# Dispersion between electron pairs: absent from a geminal product, recovered at second order

## Definitions and premises

A **geminal** is a two-electron wavefunction. The antisymmetrised product of strongly orthogonal geminals (**APSG**) gives each electron pair one geminal, built from its own set of orbitals, with different sets mutually orthogonal. We treat two H₂ units, $A$ and $B$, with fixed nuclei and centres a distance $R$ apart. **Dispersion** is the attraction due to their correlated charge fluctuations, with leading term $-C_6/R^6$.

We use atomic units (hartree, bohr), real wavefunctions and the Coulomb bracket

$$(f|g)=\iint f(\mathbf r)\,v(\mathbf r,\mathbf r')\,g(\mathbf r')\,d\mathbf r\,d\mathbf r',\qquad v=\frac1{|\mathbf r-\mathbf r'|}.$$

Unit $I$ carries a singlet geminal $\sum_p c_p\varphi_p(\mathbf r_1)\varphi_p(\mathbf r_2)$ with orthonormal orbitals. The occupations per spin, $\nu_p=c_p^2$, sum to 1. The spin-summed one-particle density matrix is $\gamma_I(\mathbf r,\mathbf r')=2\sum_p\nu_p\varphi_p(\mathbf r)\varphi_p(\mathbf r')$, and its diagonal is the density $\rho_I$.

There are three premises.

1. **No overlap.** Each orbital set is localised on its unit. Products of an $A$ orbital with a $B$ orbital, and one-electron matrix elements between the sets, are set to zero.
2. **A gap.** Each geminal is the nondegenerate ground state of its geminal Hamiltonian, defined next.
3. **Large distance.** For expansions in $1/R$, each isolated unit is neutral, has an inversion centre and is small compared with $R$.

Under premise 1 the Hamiltonian is $H=h_A+h_B+(\hat\rho_A|\hat\rho_B)+E_{\rm nuc}$. Here $\hat\rho_I$ is the density operator, $E_{\rm nuc}$ is the nuclear repulsion, and $h_I$ holds the pair's kinetic energy, its attraction to all nuclei and its internal repulsion. Varying one geminal with the other fixed makes it an eigenstate of a **geminal Hamiltonian**,

$$H_A=h_A+(\hat\rho_A|\rho_B),\qquad H_B=h_B+(\rho_A|\hat\rho_B).$$

Substituting $\hat\rho_I=\rho_I+\delta\hat\rho_I$ gives

$$H=H_0+E_c+W,\qquad H_0=H_A+H_B,\qquad W=(\delta\hat\rho_A|\delta\hat\rho_B),\tag{1}$$

with the constant $E_c=E_{\rm nuc}-(\rho_A|\rho_B)$.

Label the excited states of $H_A$ by $m$ and those of $H_B$ by $n$. State $m$ has excitation energy $\omega_m$, transition density $\rho_{0m}=\langle0|\hat\rho_A|m\rangle$ and transition dipole $\boldsymbol\mu_m=\int\mathbf r\,\rho_{0m}\,d\mathbf r$, and likewise for $n$. The density operator conserves spin, so singlets are the states that contribute. The geminal polarisability at imaginary frequency $iu$ is

$$\boldsymbol\alpha_A(iu)=\sum_m\frac{2\omega_m\,\boldsymbol\mu_m\boldsymbol\mu_m^{\mathsf T}}{\omega_m^2+u^2}.\tag{2}$$

## Two tools

**Multipole counting.** Multipoles of ranks $l$ and $l'$ interact as $R^{-(l+l'+1)}$. Under premise 3 an isolated unit, nuclei included, has ranks $2,4,\dots$, so frozen units interact as $R^{-5},R^{-7},\dots$. A quadrupole field falls as $R^{-4}$, and the relaxation energy is quadratic in the field, so it starts at $R^{-8}$. The electrostatic interaction of the two units, each with its mean density and its nuclei, therefore has no $R^{-6}$ term.

For two distributions of zero net charge and nonzero dipole, the leading contribution comes from the part of $v$ that is linear in both positions:

$$v\to\frac{\mathbf r\cdot\mathbf T\,\mathbf r'}{R^3},\qquad\mathbf T=\mathbf 1-3\,\mathbf e\mathbf e^{\mathsf T}.\tag{3}$$

Here each position is measured from its unit's centre, and $\mathbf e$ is the unit vector joining the centres.

**A frequency integral.** For $a,b>0$, partial fractions and $\int_0^\infty du/(a^2+u^2)=\pi/(2a)$ give

$$\int_0^\infty\frac{ab\,du}{(a^2+u^2)(b^2+u^2)}=\frac{\pi}{2}\,\frac{ab}{b^2-a^2}\left(\frac1a-\frac1b\right)=\frac{\pi}{2(a+b)}.\tag{4}$$

The case $a=b$ follows by continuity.

## Route 1: perturbation theory over geminal states

**Step 1: the APSG energy.** Each orbital set holds two electrons, so terms of the repulsion operator that change this count have zero expectation value. The remaining intergeminal terms factorise into a one-particle average on $A$ and one on $B$. The direct term couples all spins. The exchange term couples equal spins, and each spin of a singlet carries $\gamma_I/2$. The intergeminal repulsion is thus

$$E_{AB}=(\rho_A|\rho_B)-\frac12\iint\gamma_A(\mathbf r,\mathbf r')\,v\,\gamma_B(\mathbf r',\mathbf r)\,d\mathbf r\,d\mathbf r'.\tag{5}$$

It depends only on one-particle density matrices. Premise 1 removes the exchange term. The direct term, the attraction of each pair to the other unit's nuclei and the repulsion between the nuclei of $A$ and $B$ add up to the electrostatic energy of two neutral units. Multipole counting then shows that the APSG interaction energy, nuclear terms included, has no $R^{-6}$ term, whatever the occupations.

**Step 2: matrix elements of $W$.** The eigenstates of $H_0$ are the products $|mn\rangle$, and $|00\rangle$ is the APSG state. Since $\langle0|\delta\hat\rho_I|0\rangle=0$,

$$\langle00|W|00\rangle=\langle00|W|m0\rangle=\langle00|W|0n\rangle=0.$$

The first-order correction vanishes, and so do the contributions from exciting a single geminal. When both are excited,

$$\langle00|W|mn\rangle=(\rho_{0m}|\rho_{0n}),$$

and the energy cost is $\omega_m+\omega_n$.

**Step 3: second order.** The Rayleigh–Schrödinger formula gives

$$\boxed{E^{(2)}=-\sum_{m\in A,\;n\in B}\frac{|(\rho_{0m}|\rho_{0n})|^2}{\omega_m+\omega_n}}\tag{6}$$

All denominators are positive, so $E^{(2)}\le0$.

**Step 4: long range.** A transition density integrates to zero because its two states are orthogonal and have the same electron number. Equation (3) then gives $E^{(2)}\to-C_6/R^6$ with

$$C_6=\sum_{m,n}\frac{(\boldsymbol\mu_m\cdot\mathbf T\boldsymbol\mu_n)^2}{\omega_m+\omega_n}.$$

Replace $1/(\omega_m+\omega_n)$ by the integral (4). The double sum separates into two polarisabilities (2), giving the **Casimir–Polder formula**

$$\boxed{C_6=\frac1{2\pi}\int_0^\infty\operatorname{Tr}\left[\boldsymbol\alpha_A(iu)\,\mathbf T\,\boldsymbol\alpha_B(iu)\,\mathbf T\right]du}\tag{7}$$

Averaging over independent orientations replaces each tensor by $\bar\alpha_I\mathbf 1$, with $\bar\alpha_I=\operatorname{Tr}\boldsymbol\alpha_I/3$. Since $\operatorname{Tr}\mathbf T^2=6$, the average is $\bar C_6=(3/\pi)\int_0^\infty\bar\alpha_A\bar\alpha_B\,du$.

## Route 2: fluctuations and linear response

**Step 1: switch on the coupling.** Let $E(\lambda)$ be the ground-state energy of $H_0+E_c+\lambda W$. Then $E(0)$ is the APSG energy and $E(1)$ is the ground-state energy of (1). Define the density covariance

$$S_\lambda(\mathbf r,\mathbf r')=\langle\hat\rho_A(\mathbf r)\hat\rho_B(\mathbf r')\rangle_\lambda-\langle\hat\rho_A(\mathbf r)\rangle_\lambda\langle\hat\rho_B(\mathbf r')\rangle_\lambda.$$

The Hellmann–Feynman theorem gives

$$\frac{dE}{d\lambda}=\big(\langle\delta\hat\rho_A\rangle_\lambda\big|\langle\delta\hat\rho_B\rangle_\lambda\big)+\iint v\,S_\lambda\,d\mathbf r\,d\mathbf r'.\tag{8}$$

In any product of geminals the average of $\hat\rho_A\hat\rho_B$ factorises, so $S=0$. The APSG interaction is then the electrostatics of the mean densities and the nuclei, which has no $R^{-6}$ term.

**Step 2: covariance from response.** Apply a weak potential energy $\phi(\mathbf r)e^{u\tau}$ to the electrons of unit $J$, with time $\tau$ and growth rate $u>0$. Write the induced density on unit $I$ as $-\Pi_{IJ}\phi\,e^{u\tau}$, where products of kernels imply integration over the shared position. Kubo's linear-response formula reads

$$\Pi_{IJ}(\mathbf r,\mathbf r';iu)=\sum_{k\ne0}\frac{2\Omega_k\,\langle0|\hat\rho_I(\mathbf r)|k\rangle\langle k|\hat\rho_J(\mathbf r')|0\rangle}{\Omega_k^2+u^2},\tag{9}$$

with the states $k$ and excitation energies $\Omega_k$ of the coupled system. Each factor $2\Omega_k/(\Omega_k^2+u^2)$ integrates over positive $u$ to $\pi$. Completeness then gives the zero-temperature fluctuation–dissipation relation

$$S_\lambda=\frac1\pi\int_0^\infty\Pi_{AB}(iu)\,du.\tag{10}$$

**Step 3: follow the signal from $B$ to $A$.** Let $\Pi_A$ and $\Pi_B$ be the responses of the uncoupled geminals. At $\lambda=0$, a potential on $B$ induces the density $-\Pi_B\phi$, and the state remains a product.

To first order in $\lambda$, the change of an observable on $A$ is given by its commutator with $\lambda W$, averaged in that product state. The $B$ operator in $W$ is thereby replaced by its mean, so $A$ feels the potential $-\lambda v\Pi_B\phi$. It responds with the density $+\lambda\Pi_Av\Pi_B\phi$. Hence

$$\Pi_{AB}=-\lambda\,\Pi_A\,v\,\Pi_B+O(\lambda^2).\tag{11}$$

Without an applied potential, the same argument gives no first-order shift of either density. The first term of (8) is therefore $O(\lambda^4)$.

**Step 4: integrate over the coupling.** Insert (10) and (11) into (8) and use $\int_0^1\lambda\,d\lambda=1/2$:

$$E^{(2)}=-\frac1{2\pi}\int_0^\infty\operatorname{Tr}\left[\Pi_A\,v\,\Pi_B\,v\right]du.\tag{12}$$

The trace here is an integral over position.

**Step 5: evaluate.** Each $\Pi_I$ integrates to zero over either position, and its dipole moment in both positions is $\boldsymbol\alpha_I$. Substituting (3) in (12) therefore gives the Casimir–Polder formula (7) directly.

At finite $R$, inserting (9) for each uncoupled geminal turns the trace into

$$\sum_{m,n}\frac{4\omega_m\omega_n\,|(\rho_{0m}|\rho_{0n})|^2}{(\omega_m^2+u^2)(\omega_n^2+u^2)}.$$

Integration with (4) then gives (6).

## Example: two stretched H₂ units

Model each unit by one orbital per atom, with bond length $d$, hopping element $-t$ and an energy cost $U$ for placing both electrons on one atom. The singlet basis consists of the covalent state $|C\rangle$ and the even and odd ionic states $|+\rangle$ and $|-\rangle$. With $\hat q$ equal to half the difference of the two site populations,

$$H_I=\begin{pmatrix}0&-2t&0\\-2t&U&0\\0&0&U\end{pmatrix},\qquad\hat q=\begin{pmatrix}0&0&0\\0&0&1\\0&1&0\end{pmatrix}.$$

Define $s=U/\sqrt{U^2+16t^2}$. The ground state is $\sqrt{1-P}\,|C\rangle+\sqrt P\,|+\rangle$, with ionic weight $P=(1-s)/2$ and energy $U(s-1)/(2s)$. The bonding and antibonding occupations are

$$\nu_{b,a}=\tfrac12\left(1\pm\sqrt{1-s^2}\right),\qquad\text{so that}\qquad s=2\sqrt{\nu_b\nu_a}.$$

Acting on the ground state, $\hat q$ gives $\sqrt P\,|-\rangle$. One excitation therefore carries the whole response, which lies along the bond:

$$\omega=\frac{U(1+s)}{2s},\qquad\mu^2=Pd^2,\qquad\alpha(iu)=\frac{2Pd^2\omega}{\omega^2+u^2}.$$

Place two identical units side by side, at the corners of a $d\times R$ rectangle, and treat the sites as point charges $\mp\hat q$. Then

$$W=\kappa\,\hat q_A\hat q_B,\qquad\kappa=\frac2R-\frac2{\sqrt{R^2+d^2}}\to\frac{d^2}{R^3}.$$

Since $\langle\hat q\rangle=0$, the model's APSG interaction is zero at every occupation. Route 1 gives

$$E^{(2)}=-\frac{\kappa^2P^2}{2\omega},\qquad C_6=\frac{d^4P^2}{2\omega}=\frac{d^4\,s(1-s)^2}{4U(1+s)}.$$

Route 2 gives $C_6=(1/2\pi)\int_0^\infty\alpha(iu)^2\,du=\alpha(0)^2\omega/8$, which is the same expression.

Take the assumed model parameters $U$ = 0.4 hartree and $t=t_0e^{-(d-d_0)/\ell}$, with $t_0$ = 0.2 hartree, $d_0$ = 2 bohr and $\ell$ = 1.5 bohr. At $R$ = 20 bohr the model gives, in atomic units:

| $d$ | $\nu_a$ | $\omega$ | $\alpha(0)$ | $C_6$ | $E^{(2)}$ |
|---|---|---|---|---|---|
| 2 | 0.0528 | 0.647 | 3.42 | 0.944 | −1.45 × 10⁻⁸ |
| 3 | 0.142 | 0.487 | 5.59 | 1.90 | −2.87 × 10⁻⁸ |
| 4 | 0.267 | 0.426 | 4.33 | 1.00 | −1.47 × 10⁻⁸ |
| 5 | 0.369 | 0.407 | 2.13 | 0.231 | −3.30 × 10⁻⁹ |

On stretching, $C_6$ first rises with the factor $d^4$ and then falls as the ionic weight shrinks. As $t\to0$ both occupations approach 1/2, $P\to4t^2/U^2$ and $C_6\to8d^4t^4/U^5$. The denominator $2\omega$ tends to $2U$ although the orbital gap $2t$ closes, because $H_0$ contains the repulsion within each pair.

The coefficient $C_6$ peaks at about 1.9 atomic units near $d$ = 3 bohr, then falls and approaches the small-$t$ limit $8d^4t^4/U^5$ from below. Both are plotted against the bond length on a logarithmic scale, for two identical units side by side with $U$ = 0.4 hartree and the hopping $t(d)$ given above. The points mark the values in the table.

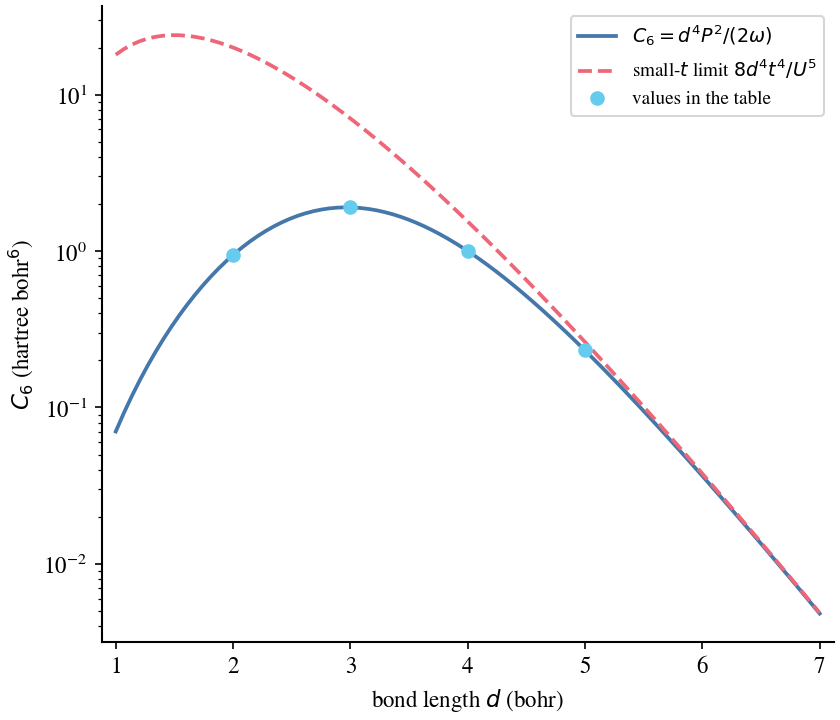

At $d$ = 3 bohr, diagonalising $H_0+W$ in the nine singlet products gives an interaction energy of −2.87 × 10⁻⁸ hartree. Its relative difference from $E^{(2)}$ is 1.3 × 10⁻⁶. The long-range form $-C_6/R^6$ gives −2.97 × 10⁻⁸ hartree.

## What each route assumes

**Both routes** use the partition (1), and so premises 1 and 2. Premise 1 excludes exchange and electron transfer between the units, so (6) and (12) are results for non-overlapping pairs. Premise 3 enters through the powers of $R$, including formula (7). The polarisabilities are those of the chosen orbital sets: a set with a single orbital has no excited state and gives $E^{(2)}=0$.

**Route 1** obtains (5) from strong orthogonality and singlet spin, before overlap is dropped. It then assumes that the energy can be expanded in $W$, and stops at second order. Its input is the full set of excited states of each geminal Hamiltonian within its orbital set.

**Route 2** assumes zero temperature and a ground state that stays nondegenerate and differentiable for $0\le\lambda\le1$. It keeps the cross response (11) to first order in $\lambda$. Its input is the response function of each separate geminal at imaginary frequency, with no need to resolve individual states.

Integrating a first-order cross response over $\lambda$ gives the $\lambda^2$ term of $E(\lambda)$. That is the Taylor coefficient which Route 1 computes, so the two routes give the same energy.